# How background acid and chloride change chlorine uptake by water

In the equilibrium model used here, the hydrolysed chlorine in initially pure water follows a cube-root law in the chlorine partial pressure. This tutorial examines the word "pure". It derives the uptake lost when the water already carries hydrogen ions or chloride, and evaluates the loss for an exhaust with 1 percent Cl₂ during a chlorine chamber clean.

## The law and its premises

Gas with a fixed chlorine partial pressure $p$ is in equilibrium with water at a fixed temperature. Molecular chlorine dissolves by Henry's law and then hydrolyses:

$$
[\mathrm{Cl_2}]=Hp,\qquad
\mathrm{Cl_2+H_2O\rightleftharpoons H^+ + Cl^- + HOCl},\qquad
K_h=\frac{[\mathrm{H^+}][\mathrm{Cl^-}][\mathrm{HOCl}]}{[\mathrm{Cl_2}]} .
$$

The model sets activities equal to concentrations, so $K_h$ has the unit of concentration squared. It leaves out the dissociation of HOCl, the self-ionisation of water and any further chlorine species. HOCl and the ions stay in the liquid.

Let $x$ be the amount of chlorine hydrolysed per volume of water. Each hydrolysed molecule produces one H⁺, one Cl⁻ and one HOCl. In initially pure water all three concentrations therefore equal $x$, and

$$
x^3=K_hHp\equiv s^3,\qquad s=(K_hHp)^{1/3}.
$$

The total uptake $C_T$ counts the Cl₂ molecules taken from the gas, whether or not they have hydrolysed:

$$
C_T=Hp+(K_hHp)^{1/3},\qquad
\frac{C_T}{p}=H+(K_hH)^{1/3}p^{-2/3}.
$$

Within this model the effective solubility $C_T/p$ diverges as $p^{-2/3}$ when $p\to0$.

## Where purity enters

Purity enters at one step: the replacement of three different concentrations by the same $x$. Suppose that before it meets the gas the water contains

- hydrogen ions at concentration $a\ge0$, from a fully dissociated strong acid;
- chloride ions at concentration $b\ge0$, from an acid or a salt.

Other ions balance the charge and take no part in the reaction. The background stays in the water and leaves $H$ and $K_h$ unchanged. Hydrolysis still adds $x$ of each product, so

$$
[\mathrm{H^+}]=x+a,\qquad [\mathrm{Cl^-}]=x+b,\qquad [\mathrm{HOCl}]=x,
$$

and the equilibrium condition becomes

$$
x(x+a)(x+b)=s^3. \tag{1}
$$

For $x>0$ the left side rises steadily from zero without limit, so there is one positive solution. The uptake remains $C_T=Hp+x$. The background chloride is not counted in it, because it did not come from the gas.

Hydrochloric acid at concentration $a$ supplies both ions, so it has $b=a$. Sodium chloride has $a=0$ and $b>0$.

## The first correction

Equation (1) says that the geometric mean of the three product concentrations is $s$. Their arithmetic mean is $x+(a+b)/3$. When the three numbers are nearly equal, the two means agree to first order in the differences. This gives $x+(a+b)/3\approx s$.

To confirm this and find the next term, let $a$ and $b$ be small compared with $s$ and write $x=s+\delta_1+\delta_2$, where $\delta_1$ is linear and $\delta_2$ quadratic in the background concentrations. Expanding (1) gives

$$
x^3+(a+b)x^2+abx=s^3 .
$$

The linear terms must cancel:

$$
3s^2\delta_1+(a+b)s^2=0
\quad\Rightarrow\quad
\delta_1=-\frac{a+b}{3}.
$$

So must the quadratic terms:

$$
3s^2\delta_2+3s\delta_1^2+2(a+b)s\,\delta_1+abs=0
\quad\Rightarrow\quad
\delta_2=\frac{a^2-ab+b^2}{9s}.
$$

The corrected law is therefore

$$
C_T= Hp+(K_hHp)^{1/3}-\frac{a+b}{3}+\frac{a^2-ab+b^2}{9s}+\cdots \tag{2}
$$

The first correction, $-(a+b)/3$, contains neither $p$, $H$ nor $K_h$. Each mole of background H⁺ costs one third of a mole of chlorine uptake, and so does each mole of background Cl⁻. A mole of HCl brings both and costs two thirds of a mole.

Although the absolute loss is constant at this order, its share of the hydrolysed chlorine is $(a+b)/(3s)$, which grows as $p^{-1/3}$. Diluting the gas by a factor of 8 doubles that share, as long as the background remains small compared with $s$.

## A bound that needs no small background

The same comparison of means gives a bound for any $a,b\ge0$. Direct expansion shows

$$
\left(x+\frac{a+b}{3}\right)^3-x(x+a)(x+b)
=\frac{x(a^2-ab+b^2)}{3}+\frac{(a+b)^3}{27}\ge0,
$$

because $a^2-ab+b^2=(a-b)^2+ab\ge0$. With (1), the left side is $(x+(a+b)/3)^3-s^3$. Also, $x^3\le x(x+a)(x+b)=s^3$. Hence

$$
s-\frac{a+b}{3}\le x\le s. \tag{3}
$$

The first correction is thus an upper bound on the loss: the full cubic never predicts a larger one.

## Size during the chamber clean

Take 1 percent Cl₂ at a total pressure of 100 kPa, so $p=$ 1000 Pa. The model uses an assumed Henry constant $H=$ 6 × 10⁻⁴ mol m⁻³ Pa⁻¹ and an assumed hydrolysis constant $K_h=$ 400 mol² m⁻⁶. Concentrations are in mol m⁻³, which is the same as mmol/L.

For initially pure water:

- dissolved molecular chlorine: $Hp=$ 0.600 mol m⁻³;
- hydrolysed chlorine: $s=$ 6.21 mol m⁻³;
- total uptake: $C_T=$ 6.81 mol m⁻³.

Now let the water carry an assumed HCl background of $a=b=$ 1 mol m⁻³. With pH taken as minus the decimal logarithm of the hydrogen-ion concentration in mol/L, this water starts at pH 3.0.

The first correction is $-2a/3=$ −0.667 mol m⁻³, or −9.78 percent of the pure-water uptake. Solving the full cubic gives $x=$ 5.57 mol m⁻³ and $C_T=$ 6.17 mol m⁻³, a change of −9.51 percent.

In terms of water demand, a stage whose outgoing water is in equilibrium with this gas needs $1/C_T$ of water per mole of chlorine absorbed. That volume rises from 0.147 m³ to 0.162 m³ per mole.

The next table repeats the calculation for a series of assumed HCl backgrounds at the same chlorine pressure. All entries are in mol m⁻³.

| HCl background $a=b$ | $x$, first correction | $x$, full cubic | $C_T$, full cubic |
|---:|---:|---:|---:|
| 0.1 | 6.15 | 6.15 | 6.75 |
| 1 | 5.55 | 5.57 | 6.17 |
| 5 | 2.88 | 3.40 | 4.00 |
| 20 | −7.12 | 0.567 | 1.17 |

In the last row the first correction gives a negative concentration. The background there exceeds $s$, which breaks the premise of the expansion. Equation (1) still has its positive solution.

## Acid and salt compared

The first correction depends on the sum $a+b$. Sodium chloride at 2 mol m⁻³ therefore has the same first correction as HCl at 1 mol m⁻³. The full cubic gives $x=$ 5.61 mol m⁻³ for the salt and 5.57 mol m⁻³ for the acid. The salt leaves slightly more uptake because its $\delta_2$ is four times as large: $(2a)^2/(9s)$ against $a^2/(9s)$.

## What happens to the divergence

At low pressure the background changes the form of the law. Divide (1) by $p\,(x+a)(x+b)$:

$$
\frac{x}{p}=\frac{K_hH}{(x+a)(x+b)} .
$$

As $p\to0$, $x\to0$ as well. Three cases follow.

1. **Both ions present** ($a,b>0$). The effective solubility tends to a finite limit,
$$
\frac{C_T}{p}\to H\left(1+\frac{K_h}{ab}\right).
$$
2. **One ion present**, for example $a>0$ and $b=0$. Then $x^2\to K_hHp/a$, and $C_T/p$ diverges as $p^{-1/2}$.
3. **Neither ion present.** The $p^{-2/3}$ divergence of the cube-root law returns.

The crossover for HCl can be placed at $s=a$, which means

$$
p_*=\frac{a^3}{K_hH}.
$$

For the background of 1 mol m⁻³ this is 4.17 Pa, or a chlorine mole fraction of 41.7 parts per million at the stated total pressure. At $p_*$ the ratio $u=x/s$ solves $u(1+u)^2=1$, so $u=$ 0.466. Less than half of the hydrolysed chlorine predicted for pure water is then present.

Towards low pressure the effective solubility with HCl levels off at its finite limit, while the curves for pure water and for sodium chloride keep rising, the salt's less steeply. The plot shows $C_T/p$ against $p$ at fixed $H$ and $K_h$, with a background of 1 mol m⁻³ for either HCl or NaCl; the vertical line marks $p_*$ for the acid.

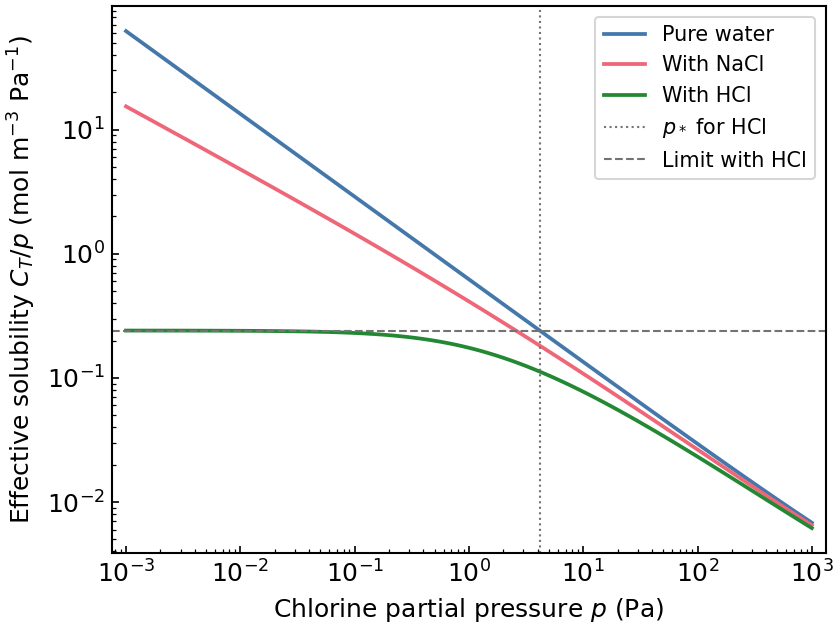

The following table compares the effective solubility $C_T/p$, in mol m⁻³ Pa⁻¹, for pure water and for this HCl background.

| $p$ (Pa) | Pure water | With HCl |
|---:|---:|---:|
| 1000 | 0.00681 | 0.00617 |
| 10 | 0.134 | 0.0774 |
| 0.1 | 2.89 | 0.230 |

The limit with HCl is 0.241 mol m⁻³ Pa⁻¹. A design that extends the pure-water law to the lowest pressure in the table would overstate the uptake by a factor of 12.5.

## A purity criterion for the scrubber water

The bound (3) turns a tolerated error into a water specification. If the relative loss of $C_T$ may be at most $f$, it is sufficient that

$$
a+b\le 3f\left[Hp+(K_hHp)^{1/3}\right].
$$

For $f=$ 5 percent at the chamber-clean condition, the sum of background hydrogen ions and chloride may reach 1.02 mol m⁻³. If HCl supplies both, its concentration may reach half of that, 0.511 mol m⁻³. The criterion must be evaluated at the lowest chlorine pressure for which the law is used, because the bracket shrinks as $p$ falls.